## Appendix: Proportional supply in the Lotka–Volterra mechanism

### 1. The result and its premises

The mechanism consists of three irreversible steps, A + X → 2X, X + Y → 2Y and Y → P, with the amount $a$ of A held fixed. Let $x>0$ and $y>0$ be the numbers of X and Y in a well-mixed system, treated as continuous variables, and write $\alpha=k_1a$. Mass-action kinetics gives

$$\dot x=\alpha x-k_2xy,\qquad \dot y=k_2xy-k_3y .$$

The constants $\alpha$, $k_2$ and $k_3$ are positive and have the unit of a rate, because $x$ and $y$ are pure numbers. The stationary point with both species present is

$$x_*=\frac{k_3}{k_2},\qquad y_*=\frac{\alpha}{k_2}.$$

Four statements follow from these equations.

- The function $V=k_2(x+y)-k_3\ln x-\alpha\ln y$ is constant in time.
- Every orbit other than the stationary point is closed.
- Small oscillations have the period $2\pi/\omega_0$ with $\omega_0=\sqrt{\alpha k_3}$.
- The averages over a cycle are $\langle x\rangle=x_*$ and $\langle y\rangle=y_*$ at any amplitude.

The assumption examined here is that the supply of X is proportional to $x$. It is replaced by a constant supply, and the other premises are kept.

### 2. Where the assumption enters

Differentiating $V$ along a trajectory gives

$$\dot V=\left(k_2-\frac{k_3}{x}\right)\dot x+\left(k_2-\frac{\alpha}{y}\right)\dot y .$$

With proportional supply, $\dot x/x=\alpha-k_2y$ depends on $y$ alone, and $\dot y/y=k_2x-k_3$ depends on $x$ alone. The two terms are then

$$(k_2x-k_3)(\alpha-k_2y)+(k_2y-\alpha)(k_2x-k_3)=0 .$$

The factor $x$ in the supply is what makes this cancellation possible.

Closure follows from the shape of $V$. It is the sum of a convex function of $x$ and a convex function of $y$, each of which grows without bound as its argument tends to zero or to infinity. The level curves around the minimum at $(x_*,y_*)$ are therefore closed, and they contain no stationary point at which the motion could stop.

The assumption enters the averages unevenly. Integrating $\dot y/y=k_2x-k_3$ over a period gives $\langle x\rangle=x_*$, and this step uses the closed orbit but not the form of the supply. Integrating $\dot x/x=\alpha-k_2y$ gives $\langle y\rangle=y_*$, and this step uses both.

### 3. Constant supply

Let X now be supplied at a constant rate $J$:

$$\dot x=J-k_2xy,\qquad \dot y=k_2xy-k_3y .$$

To compare the two models at the same stationary point, set $J=\alpha x_*$. Thus $\alpha=J/x_*$ is now the supply rate per stationary X. The new equation for $\dot x$ equals the old one plus $\alpha(x_*-x)$. Since the old terms cancel in $\dot V$, what remains is

$$\dot V=\left(k_2-\frac{k_3}{x}\right)\alpha(x_*-x)=-\alpha k_2\frac{(x-x_*)^2}{x}\le 0 .$$

The former constant of motion now decreases whenever $x\ne x_*$. A trajectory cannot remain at $x=x_*$ unless $y=y_*$, so no closed orbit survives and every trajectory with $x,y>0$ approaches the stationary point.

Linearising there gives the characteristic equation

$$\lambda^2+\alpha\lambda+\alpha k_3=0,\qquad
\lambda=-\frac{\alpha}{2}\pm i\sqrt{\alpha k_3-\frac{\alpha^2}{4}}\quad(\alpha<4k_3).$$

Small oscillations decay at the rate $\alpha/2$. Relative to $\omega_0$, this rate is $\delta/2$ with

$$\delta=\sqrt{\frac{\alpha}{k_3}} .$$

The angular frequency is $\omega_0\sqrt{1-\delta^2/4}$. The damping is thus of first order in $\delta$, and the frequency shift is of second order.

### 4. First correction at finite amplitude

Define $\tau=\omega_0t$, $x=x_*(1+\delta w)$ and $y=y_*e^{q}$. The equations with constant supply become

$$\frac{dw}{d\tau}=1-(1+\delta w)e^{q},\qquad \frac{dq}{d\tau}=w .$$

With proportional supply the first equation would read $dw/d\tau=(1+\delta w)(1-e^q)$. Changing the supply therefore adds the friction term $-\delta w$. The height of $V$ above its minimum $V_*$, in units of $\alpha$, is

$$E=\frac{V-V_*}{\alpha}=\frac{\delta w-\ln(1+\delta w)}{\delta^2}+e^q-1-q ,$$

and with constant supply it obeys

$$\frac{dE}{d\tau}=-\frac{\delta w^2}{1+\delta w}.$$

Take $\delta\to0$ at fixed initial $E=E_1>0$. The orbit then tends to the closed curve $w^2/2+e^q-1-q=E_1$. Over one cycle the true orbit departs from this curve by terms of order $\delta$, so the loss to first order can be evaluated on the curve:

$$\Delta E=-\delta\, I,\qquad
I=\oint w^2\,d\tau=\oint w\,dq=2\int_{q_-}^{q_+}\sqrt{2(E_1-e^q+1+q)}\;dq .$$

Here $q_-<0<q_+$ are the zeros of the square root. The duration of the cycle, to leading order, is $T=\Theta/\omega_0$ with

$$\Theta=2\int_{q_-}^{q_+}\frac{dq}{\sqrt{2(E_1-e^q+1+q)}} .$$

For small amplitudes the curve is a circle of radius $\sqrt{2E_1}$. Then $I=2\pi E_1$, and the amplitude falls by the fraction $\pi\delta$ per cycle, in agreement with the decay rate $\alpha/2$.

The loss becomes visible in successive maxima of $y$. At a maximum $w=0$, so with $v=y/y_*$ one has $E=v-1-\ln v$ and $dE/dv=(v-1)/v$. If one maximum has the ratio $v_1$, the next has, to first order in $\delta$,

$$v_2=v_1-\delta\,\frac{v_1}{v_1-1}\,I .$$

### 5. Correction to the averages

Let $T$ be the time between two successive maxima $y_1$ and $y_2$. Integrating $\dot y/y$ gives

$$\langle x\rangle-x_*=\frac{1}{k_2T}\ln\frac{y_2}{y_1}.$$

Adding the two rate equations gives $\dot x+\dot y=J-k_3y$. Both maxima have $x=x_*$, and $J/k_3=y_*$, so

$$\langle y\rangle-y_*=\frac{y_1-y_2}{k_3T}.$$

These two relations hold without expansion in $\delta$. Inserting $v_2$ and $k_3T=\Theta/\delta$ yields the leading shifts

$$\frac{\langle x\rangle}{x_*}-1=-\delta^2\frac{I}{(v_1-1)\Theta},\qquad
\frac{\langle y\rangle}{y_*}-1=\delta^2\frac{v_1I}{(v_1-1)\Theta}.$$

The averages change at order $\delta^2$, one order later than the peak height. For a small peak excess $v_1-1=A$, the shifts tend to $-\delta^2A/2$ and $+\delta^2A/2$. If the interval runs between minima instead, $v_1<1$ and both shifts change sign.

Over a long time the shifts vanish. Because $V$ does not increase, $x$ and $y$ stay bounded and $\ln y$ stays bounded. The changes in $\ln y$ and in $x+y$ are then divided by a growing $T$, and the averages tend to $x_*$ and $y_*$.

### 6. Size in a model semiconductor laser

Consider a single-mode semiconductor laser with uniform carrier and photon populations. Let $x$ be the number of electron–hole pairs above the number at transparency, and $y$ the number of photons in the mode. The model has a gain rate $k_2x$ per photon, a photon loss rate $k_3=1/\tau_p$, and a constant injection rate $J=I_d/e$, where $I_d$ is the drive current and $e$ the elementary charge. Stimulated emission removes one pair and adds one photon. Other recombination and spontaneous emission into the mode are left out. These premises give the equations of Section 3. The undamped spiking model results when $J$ is replaced by $Jx/x_*$.

The assumed parameters are a drive current of 10 mA, a photon lifetime of 2 ps and a stationary excess of 2 × 10⁸ pairs. They give

- $\alpha=J/x_*=$ 3.12 × 10⁸ s⁻¹ and $k_3=$ 5.00 × 10¹¹ s⁻¹,
- a stationary photon number $y_*=J\tau_p=$ 1.25 × 10⁵,
- a small-amplitude period $2\pi/\omega_0=$ 503 ps,
- the expansion parameter $\delta=$ 0.0250.

A small oscillation falls to $1/e$ of its amplitude (here $e$ is the base of natural logarithms) in the time $2/\alpha=$ 6.41 ns. This corresponds to $1/(\pi\delta)=$ 12.7 periods $2\pi/\omega_0$.

For a spike, assume a first photon maximum at 3 times the stationary number. Then $E_1=$ 0.901, and the integrals are $I=$ 5.88 and $\Theta=$ 6.76. The first-order loss $\delta I$ is 16.3 percent of $E_1$ in one cycle. The results for the interval from this maximum to the next are:

| Quantity | Proportional supply | Constant supply, leading correction |
|---|---|---|
| Next maximum, $y_2/y_*$ | 3 | 2.78 |
| Average pair number, $\langle x\rangle/x_*$ | 1 | 0.99973 |
| Average photon number, $\langle y\rangle/y_*$ | 1 | 1.00081 |

The next maximum is lower by 7.34 percent. The average pair number is lower by 0.027 percent, and the average photon number is higher by 0.081 percent. In this model, giving up proportional supply therefore affects the closure of the orbit more strongly than it affects the cycle averages.

How does the gap between the loss of peak height and the shifts of the averages depend on $\delta$? The plot shows the leading corrections in magnitude for the interval between successive maxima, with the first maximum held at 3 times the stationary photon number. The drop of the maximum is proportional to $\delta$ and the shifts of the averages to $\delta^2$, so the curves move apart as $\delta$ decreases.

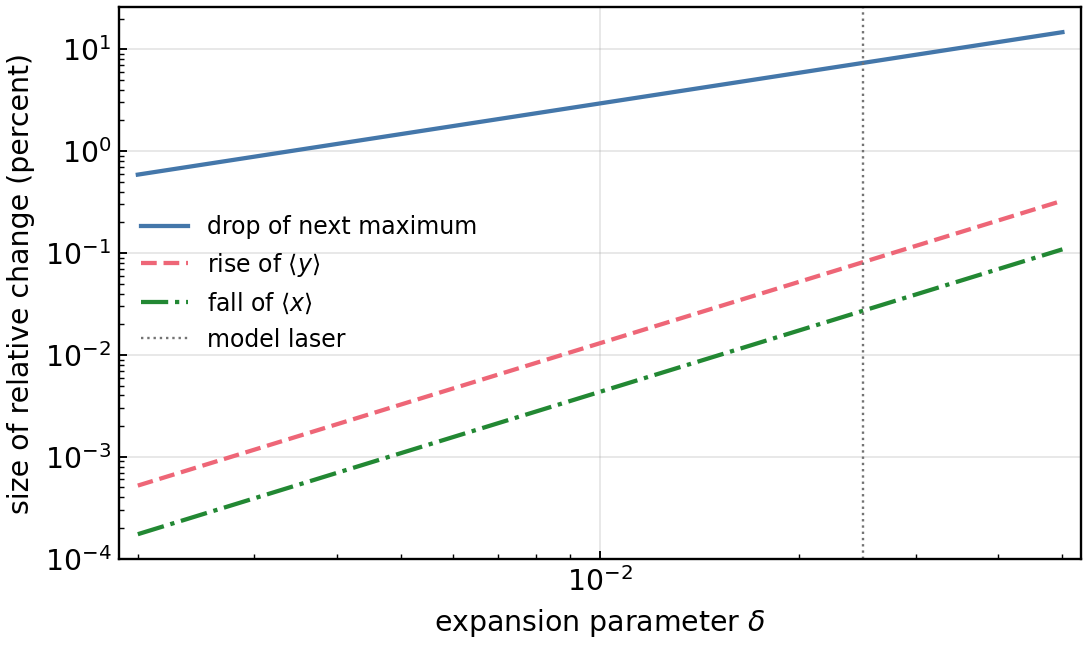

